\section*{Perturbed generalised eigenvalue problem}

\subsection*{Premises and result}

Let $H(\lambda)$ and $S(\lambda)$ be $N\times N$ matrices that depend on a real parameter $\lambda$, and consider
\begin{equation}\label{gep}
H(\lambda)\,c(\lambda)=E(\lambda)\,S(\lambda)\,c(\lambda).
\end{equation}
In a non-orthogonal basis $H$ is the Hamiltonian matrix, $S$ the overlap matrix and $c$ the column of expansion coefficients. A dagger denotes the conjugate transpose and $I$ the unit matrix. There are three premises.

(P1) Both matrices are Hermitian for real $\lambda$ and have power series that converge near $\lambda=0$,
\begin{equation}\label{series}
H=H_0+\lambda H_1+\lambda^2H_2+\cdots,\qquad S=S_0+\lambda S_1+\lambda^2S_2+\cdots.
\end{equation}
The coefficients are therefore Hermitian. They are Taylor coefficients, so $H_n$ is the $n$th derivative at $\lambda=0$ divided by $n!$.

(P2) The unperturbed overlap $S_0$ is positive definite.

(P3) The level that is followed is a nondegenerate eigenvalue $E_0=\varepsilon_0$ of the unperturbed problem
\begin{equation}\label{zero}
H_0u_j=\varepsilon_jS_0u_j,\qquad u_j^\dagger S_0u_l=\delta_{jl},\qquad j,l=0,\dots,N-1.
\end{equation}
It need not be the lowest level, and the other levels may be degenerate among themselves.

Subscripts on $\varepsilon$ and $u$ label unperturbed levels, while subscripts on $E$, $c$, $H$ and $S$ count orders in $\lambda$. Put $c_0=u_0$, so that $c_0^\dagger S_0c_0=1$. The length and phase of the perturbed vector are fixed by the intermediate normalisation
\begin{equation}\label{inter}
c_0^\dagger S_0\,c(\lambda)=1,
\end{equation}
and the two series are combined in the Hermitian matrices
\begin{equation}\label{wdef}
W_n=H_n-E_0S_n.
\end{equation}

\textbf{Theorem.} Under (P1)--(P3) there is an interval around $\lambda=0$ in which \eqref{gep} and \eqref{inter} have a unique solution near $(c_0,E_0)$. It is given by convergent series $E=E_0+\lambda E_1+\lambda^2E_2+\cdots$ and $c=c_0+\lambda c_1+\lambda^2c_2+\cdots$, with real $E_n$ and
\begin{equation}\label{e1}
E_1=c_0^\dagger(H_1-E_0S_1)c_0,
\end{equation}
\begin{equation}\label{c1}
c_1=\sum_{j\ne0}u_j\,\frac{u_j^\dagger(H_1-E_0S_1)c_0}{E_0-\varepsilon_j},
\end{equation}
\begin{equation}\label{e2}
E_2=c_0^\dagger(H_2-E_0S_2-E_1S_1)c_0+\sum_{j\ne0}\frac{\bigl|u_j^\dagger(H_1-E_0S_1)c_0\bigr|^2}{E_0-\varepsilon_j}.
\end{equation}

\subsection*{Proof}

\textbf{Step 1: the unperturbed basis.} By (P2), $S_0$ has an invertible Hermitian square root $S_0^{1/2}$. The matrix $S_0^{-1/2}H_0S_0^{-1/2}$ is Hermitian, so by the spectral theorem it has real eigenvalues $\varepsilon_j$ and $N$ orthonormal eigenvectors $v_j$. The vectors $u_j=S_0^{-1/2}v_j$ then satisfy both relations in \eqref{zero} and form a basis. Write any column as $x=\sum_jx_ju_j$ and multiply from the left by $u_l^\dagger S_0$. This gives $x_l=u_l^\dagger S_0x$, that is
\begin{equation}\label{complete}
x=\sum_ju_j\,(u_j^\dagger S_0x).
\end{equation}
The adjoint of the eigenvalue equation in \eqref{zero} is $u_j^\dagger H_0=\varepsilon_ju_j^\dagger S_0$. Subtracting $E_0u_j^\dagger S_0$ from both sides gives
\begin{equation}\label{left}
u_j^\dagger W_0=(\varepsilon_j-E_0)\,u_j^\dagger S_0,\qquad\text{in particular}\quad c_0^\dagger W_0=0.
\end{equation}

\textbf{Step 2: existence of the series.} Regard $(H-ES)c=0$ and $c_0^\dagger S_0c-1=0$ as $N+1$ equations for the $N+1$ unknowns $(c,E)$. Since $c_0^\dagger$ is a fixed row, their left sides are analytic in $c$, $E$ and complex $\lambda$ near zero, and they vanish at $(c_0,E_0,0)$. At that point the Jacobian with respect to $(c,E)$ is the linear map
\begin{equation}\label{jac}
(x,\eta)\;\longmapsto\;\bigl(W_0x-\eta S_0c_0,\;c_0^\dagger S_0x\bigr).
\end{equation}
Suppose that the image of $(x,\eta)$ is zero. Multiplying its first component by $c_0^\dagger$ and using \eqref{left} gives $\eta=0$. Then $W_0x=0$, and by (P3) $x$ is a multiple of $c_0$. The second component sets that multiple to zero. The Jacobian is thus invertible, and the analytic implicit function theorem gives a unique solution near $(c_0,E_0)$, analytic in $\lambda$. For small real $\lambda$ the matrix $S$ stays positive definite by continuity. Hence $E=c^\dagger Hc/c^\dagger Sc$ is real there, and so are its Taylor coefficients.

\textbf{Step 3: the equations order by order.} Multiplying the series for $E$ by the series for $S$ gives
\begin{equation}\label{pencil}
H-ES=W_0+\lambda(W_1-E_1S_0)+\lambda^2(W_2-E_1S_1-E_2S_0)+O(\lambda^3).
\end{equation}
Apply this to the series for $c$. A convergent power series that vanishes on an interval has vanishing coefficients. The zeroth order is $W_0c_0=0$, which is \eqref{zero}, and the next two orders are
\begin{equation}\label{o1}
W_0c_1+(W_1-E_1S_0)c_0=0,
\end{equation}
\begin{equation}\label{o2}
W_0c_2+(W_1-E_1S_0)c_1+(W_2-E_1S_1-E_2S_0)c_0=0.
\end{equation}
In the same way \eqref{inter} gives
\begin{equation}\label{orth}
c_0^\dagger S_0c_n=0\qquad(n\ge1).
\end{equation}

\textbf{Step 4: the first-order energy.} Multiply \eqref{o1} from the left by $c_0^\dagger$. The term with $c_1$ vanishes by \eqref{left}, and the coefficient of $E_1$ is $-c_0^\dagger S_0c_0=-1$. What remains is $c_0^\dagger W_1c_0-E_1=0$, which is \eqref{e1}.

\textbf{Step 5: the first-order vector.} Multiply \eqref{o1} from the left by $u_j^\dagger$ with $j\ne0$. The term with $E_1$ vanishes because $u_j^\dagger S_0c_0=0$, and \eqref{left} turns the rest into
\begin{equation}\label{proj}
(\varepsilon_j-E_0)\,u_j^\dagger S_0c_1+u_j^\dagger W_1c_0=0.
\end{equation}
By (P3) the factor $\varepsilon_j-E_0$ is not zero, so $u_j^\dagger S_0c_1=u_j^\dagger W_1c_0/(E_0-\varepsilon_j)$. The component with $j=0$ is zero by \eqref{orth}. Inserting these components in \eqref{complete} gives \eqref{c1}.

\textbf{Step 6: the second-order energy.} Multiply \eqref{o2} from the left by $c_0^\dagger$. The unknown $c_2$ drops out by \eqref{left}, which leaves
\begin{equation}\label{e2c}
E_2=c_0^\dagger(W_2-E_1S_1)c_0+c_0^\dagger(W_1-E_1S_0)c_1.
\end{equation}
The part $E_1c_0^\dagger S_0c_1$ is zero by \eqref{orth}. In the other part substitute \eqref{c1}:
\begin{equation}\label{sum}
c_0^\dagger W_1c_1=\sum_{j\ne0}\frac{(c_0^\dagger W_1u_j)(u_j^\dagger W_1c_0)}{E_0-\varepsilon_j}.
\end{equation}
Since $W_1$ is Hermitian, the two factors in each numerator are complex conjugates. Equations \eqref{e2c} and \eqref{sum} together give \eqref{e2}, and the theorem is proved.

\subsection*{Consequences}

\textbf{Special cases.} For $S=I$ and $H_2=0$, equations \eqref{e1}--\eqref{e2} are the Rayleigh--Schr\"odinger formulas. For $N=1$ the sum is empty and $|c_0|^2=1/S_0$. Then $E_2=(H_2-E_0S_2-E_1S_1)/S_0$, the second Taylor coefficient of the quotient $H/S$.

\textbf{Unit normalisation.} By \eqref{orth}, $c^\dagger Sc=1+\lambda\,c_0^\dagger S_1c_0+O(\lambda^2)$. Dividing $c$ by the square root of this number gives the vector normalised with the perturbed overlap,
\begin{equation}\label{norm}
\hat c=c_0+\lambda\left[c_1-\tfrac{1}{2}(c_0^\dagger S_1c_0)\,c_0\right]+O(\lambda^2).
\end{equation}
The energy is unaffected, because \eqref{gep} is homogeneous in $c$.

\textbf{Zero of energy.} Adding a constant $\Delta$ to the Hamiltonian operator replaces $H$ by $H+\Delta S$. Each $H_n$ becomes $H_n+\Delta S_n$ and each $\varepsilon_j$ becomes $\varepsilon_j+\Delta$. The matrices $W_n$ and the denominators are unchanged, and therefore so are $E_1$, $c_1$ and $E_2$. The number $c_0^\dagger H_1c_0$ by itself changes by $\Delta\,c_0^\dagger S_1c_0$; the overlap term in \eqref{e1} cancels this change.

\textbf{Change of basis.} Let $T(\lambda)=I+\lambda X+\cdots$ be analytic, and hence invertible for small $\lambda$. The pair $\tilde H=T^\dagger HT$, $\tilde S=T^\dagger ST$ has the eigenvectors $T^{-1}c$ with the same eigenvalues, so $E_1$ and $E_2$ are unchanged. Expanding $T^\dagger(H-E_0S)T$ gives $\tilde W_1=W_1+X^\dagger W_0+W_0X$. With $W_0c_0=0$ and \eqref{left},
\begin{equation}\label{basis}
u_j^\dagger\tilde W_1c_0=u_j^\dagger W_1c_0+(\varepsilon_j-E_0)\,u_j^\dagger S_0Xc_0.
\end{equation}
For $X=c_1c_0^\dagger S_0$ one has $Xc_0=c_1$, and by \eqref{proj} every element with $j\ne0$ vanishes. The whole of $E_2$ then lies in the first term of \eqref{e2}. The division of $E_2$ between its two terms thus depends on the basis, while their total does not.

\textbf{Variational form.} Put $V=W_1-E_1S_0$ and define, for a trial column $x$,
\begin{equation}\label{hyl}
J[x]=c_0^\dagger(W_2-E_1S_1)c_0+x^\dagger W_0x+x^\dagger Vc_0+c_0^\dagger Vx.
\end{equation}
Write $x=c_1+\delta$. Equation \eqref{o1} reads $W_0c_1=-Vc_0$, so the terms linear in $\delta$ cancel, and $c_1^\dagger W_0c_1$ cancels $c_1^\dagger Vc_0$. The remaining terms without $\delta$ are the right side of \eqref{e2c}. Expanding $\delta$ by \eqref{complete} gives
\begin{equation}\label{bound}
J[c_1+\delta]=E_2+\delta^\dagger W_0\delta=E_2+\sum_{j\ne0}(\varepsilon_j-E_0)\,|u_j^\dagger S_0\delta|^2.
\end{equation}
Thus $J$ is stationary at $c_1$ for any nondegenerate level. If $E_0$ is the lowest level, no term of the sum is negative, and $J[x]\ge E_2$ for every $x$.

\subsection*{The $\mathbf k\cdot\mathbf p$ expansion with overlap}

In a basis of Bloch sums of localised orbitals, with phases referred to the orbital centres, the matrices of a crystal are
\begin{equation}\label{bloch}
H_{ll'}(\mathbf k)=\sum_{\mathbf d}h_{ll'}(\mathbf d)\,e^{i\mathbf k\cdot\mathbf d},\qquad S_{ll'}(\mathbf k)=\sum_{\mathbf d}s_{ll'}(\mathbf d)\,e^{i\mathbf k\cdot\mathbf d}.
\end{equation}
Here $\mathbf d$ runs from one orbital of type $l$ to the orbitals of type $l'$, and $h_{ll'}$ and $s_{ll'}$ are the Hamiltonian and overlap integrals. Let these have finite range, so that both matrices are analytic in $\mathbf k$, and let (P2) and (P3) hold at $\mathbf k_0$. The existence proof applies unchanged to several parameters, so the band $E(\mathbf k)$ is analytic near $\mathbf k_0$.

Write $\partial_\mu=\partial/\partial k_\mu$ for the Cartesian derivatives at $\mathbf k_0$, and set $W_\mu=\partial_\mu H-E_0\partial_\mu S$ and $W_{\mu\nu}=\partial_\mu\partial_\nu H-E_0\partial_\mu\partial_\nu S$. On the line $\mathbf k=\mathbf k_0+\lambda\mathbf e$ one has $W_1=\sum_\mu e_\mu W_\mu$ and $W_2=\frac{1}{2}\sum_{\mu\nu}e_\mu e_\nu W_{\mu\nu}$. Likewise $E_1=\sum_\mu e_\mu\partial_\mu E$ and $2E_2=\sum_{\mu\nu}e_\mu e_\nu\partial_\mu\partial_\nu E$. Since $\mathbf e$ is arbitrary, \eqref{e1} gives $\partial_\mu E=c_0^\dagger W_\mu c_0$. Equating the symmetric coefficients of $e_\mu e_\nu$ in \eqref{e2} gives
\begin{equation}\label{mass}
\begin{split}
\partial_\mu\partial_\nu E={}&c_0^\dagger\bigl[W_{\mu\nu}-(\partial_\mu E)\,\partial_\nu S-(\partial_\nu E)\,\partial_\mu S\bigr]c_0\\
&+\sum_{j\ne0}\frac{(c_0^\dagger W_\mu u_j)(u_j^\dagger W_\nu c_0)+(c_0^\dagger W_\nu u_j)(u_j^\dagger W_\mu c_0)}{E_0-\varepsilon_j}.
\end{split}
\end{equation}
Division by $\hbar^2$ gives the inverse effective-mass tensor. At a band extremum the terms containing the gradient of $E$ vanish, while the derivatives of the overlap remain in $W_\mu$ and $W_{\mu\nu}$.

\subsection*{Illustration: a two-band model with the direct gap of Si}

\textbf{The model.} Take a diamond lattice of cubic lattice constant $a$, with three orthonormal $p$ orbitals on each atom and no spin. The on-site energy is the zero of energy, and the integrals between atoms are restricted to nearest neighbours. For orbitals along the unit vectors $\mathbf p$ and $\mathbf p'$, on atoms joined by a bond along the unit vector $\mathbf n$, take the two-centre form
\begin{equation}\label{two}
h_\pi\,\mathbf p\cdot\mathbf p'+(h_\sigma-h_\pi)(\mathbf p\cdot\mathbf n)(\mathbf p'\cdot\mathbf n)
\end{equation}
for the Hamiltonian, and the same form with $s_\sigma$ and $s_\pi$ for the overlap. The lattice constant and these integrals are assumed parameters, apart from one combination that is fixed below by the direct gap of Si.

Let $\mathbf k=(0,0,k)$ and $q=ka/4$. The bonds $\frac a4(1,1,1)$ and $\frac a4(-1,-1,1)$ carry the phase $e^{iq}$, and the bonds $\frac a4(1,-1,-1)$ and $\frac a4(-1,1,-1)$ carry $e^{-iq}$. Choose $\mathbf p=(1,1,0)/\sqrt2$. The first pair of bonds gives $\sum(\mathbf p\cdot\mathbf n)\mathbf n=\frac{4}{3}\mathbf p$, and the second pair is perpendicular to $\mathbf p$. The bond sum of \eqref{two} is therefore $[4h_\pi\cos q+\frac{4}{3}(h_\sigma-h_\pi)e^{iq}]\,\mathbf p\cdot\mathbf p'$. The orbitals along $\mathbf p$ on the two sublattices thus decouple from the others for every $q$. The two-band model to which the theorem is applied consists of their block alone,
\begin{equation}\label{block}
H=\begin{pmatrix}0&h\\h^*&0\end{pmatrix},\qquad S=\begin{pmatrix}1&s\\s^*&1\end{pmatrix},
\end{equation}
\begin{equation}\label{hs}
h=A\cos q+iB\sin q,\qquad s=\alpha\cos q+i\beta\sin q.
\end{equation}
Here $A=\frac{4}{3}(h_\sigma+2h_\pi)$ and $B=\frac{4}{3}(h_\sigma-h_\pi)$, and $\alpha$ and $\beta$ are the same combinations of $s_\sigma$ and $s_\pi$. Take $A,B>0$ and $|\alpha|,|\beta|<1$. The eigenvalues $1\pm|s|$ of $S$ are then positive, which secures (P2).

\textbf{Levels and vectors.} With $\rho=\mathrm{Re}(hs^*)$, the secular equation is $(1-|s|^2)E^2+2\rho E-|h|^2=0$. Its roots are
\begin{equation}\label{roots}
\varepsilon_\pm(q)=\frac{-\rho\pm R}{1-|s|^2},\qquad R=\sqrt{\rho^2+(1-|s|^2)|h|^2}.
\end{equation}
Since $h\ne0$, we have $R>|\rho|$ and $\varepsilon_-<0<\varepsilon_+$, which secures (P3). The column $(h-\varepsilon s,\varepsilon)^T$ solves \eqref{gep} for either root $\varepsilon$. Its squared norm with respect to $S$ is $2\varepsilon[(1-|s|^2)\varepsilon+\rho]=2|\varepsilon|R$, so
\begin{equation}\label{vec}
u_\pm=\frac1{\sqrt{2|\varepsilon_\pm|R}}\begin{pmatrix}h-\varepsilon_\pm s\\\varepsilon_\pm\end{pmatrix}.
\end{equation}

The lower root is called the valence band of this block, and the gap and the hole mass below refer to the block alone. Expand this root about $q_0$ with $\lambda=q-q_0$, $E_0=\varepsilon_-(q_0)$ and $c_0=u_-(q_0)$. The matrices $H_1$ and $S_1$ are the $q$ derivatives of \eqref{block}. Because $h''=-h$ and $s''=-s$, the second-order coefficients are $H_2=-H_0/2$ and $S_2=-(S_0-I)/2$. Hence $W_2=-(W_0+E_0I)/2$, and with $c_0^\dagger c_0=|E_0|/R$,
\begin{equation}\label{direct}
c_0^\dagger W_2c_0=\frac{E_0^2}{2R}.
\end{equation}

\textbf{The zone centre.} At $q_0=0$ one has $R=A$ and $\varepsilon_\pm=\pm A/(1\pm\alpha)$, so the gap is $E_g=\frac{2}{1-\alpha^2}\,A$. Up to sign the vectors are $(1,\pm1)^T/\sqrt{2(1\pm\alpha)}$. The off-diagonal elements of $W_1$ are $\pm i(B-E_0\beta)$. It follows that $E_1=0$ and $|u_+^\dagger W_1c_0|^2=(B-E_0\beta)^2/(1-\alpha^2)$, and \eqref{e2} becomes
\begin{equation}\label{centre}
E_2=\frac{A}{2(1-\alpha)^2}-\frac{1}{2}\,\frac{(B-E_0\beta)^2}{A}.
\end{equation}
The hole mass along the $z$ axis is defined by $E=E_0-\frac{1}{2}\hbar^2k^2/m_h+\cdots$. With $\lambda=ka/4$ this gives $m_h=-8\hbar^2/(a^2E_2)$.

\textbf{Numbers.} Set $E_g$ equal to the direct gap of Si, 3.35 eV (compiled value, Tiago 2004). Assume $a=0.54$ nm, $B=5$ eV, $\alpha=-0.1$ and $\beta=-0.5$. Then $A=\frac{1}{2}E_g(1-\alpha^2)=1.658$ eV. All the following results are the model's. The table gives the terms of \eqref{e1} and \eqref{e2} at the zone centre and at $q_0=\pi/4$, where $k=\pi/a$. Its last two rows compare the second-order polynomial with the root \eqref{roots} for $\lambda=0.1$.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity (eV) & $q_0=0$ & $q_0=\pi/4$\\
\hline
$E_0$ & $-1.5075$ & $-2.7452$\\
$E_1$ & $0$ & $-1.5107$\\
$c_0^\dagger W_2c_0$ & $0.6852$ & $1.0126$\\
$-E_1c_0^\dagger S_1c_0$ & $0$ & $0.3401$\\
$|u_+^\dagger W_1c_0|^2/(E_0-\varepsilon_+)$ & $-5.4366$ & $-0.4058$\\
$E_2$ & $-4.7514$ & $0.9469$\\
\hline
$E_0+\lambda E_1+\lambda^2E_2$ & $-1.5550$ & $-2.8868$\\
$\varepsilon_-(q_0+\lambda)$ & $-1.5537$ & $-2.8867$\\
\hline
\end{tabular}
\end{center}

At the zone centre the hole mass is $m_h=0.440\,m_e$, where $m_e$ is the free-electron mass. Holding $S$ at its value for $q=0$, with the same $H$ and the same zero of energy, replaces \eqref{centre} by $\frac{1}{2}[A/(1-\alpha)-B^2/A]$ and gives $0.308\,m_e$. The $k$ dependence of the overlap thus raises the model's hole mass by a factor of 1.43. At $q_0=\pi/4$ the band has a nonzero slope, and the term $-E_1c_0^\dagger S_1c_0$ supplies 36 per cent of $E_2$.

The comparison of the second-order polynomial with the root \eqref{roots} is extended in the figure to a range of $q$, for $A=1.658$ eV, $B=5$ eV, $\alpha=-0.1$ and $\beta=-0.5$. Each polynomial has the value, slope and curvature of $\varepsilon_-(q)$ at its own $q_0$ and departs from the band farther away. The band obtained with $S$ held at its value for $q=0$ starts from the same energy but falls more steeply, in line with its smaller hole mass.

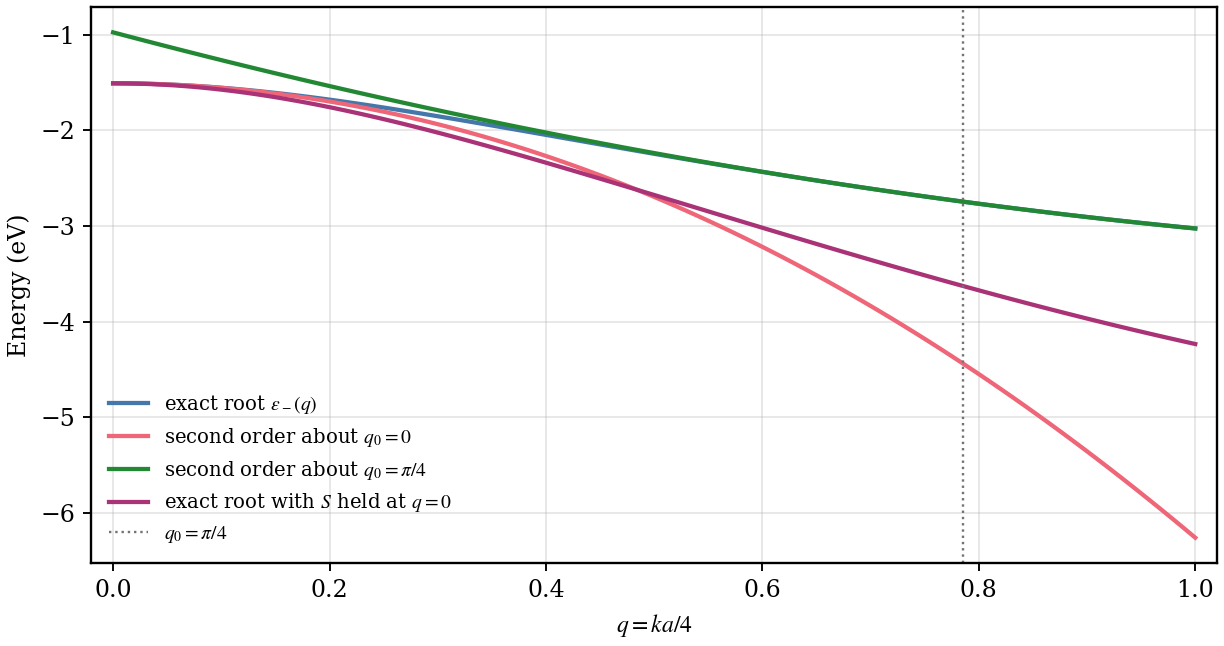

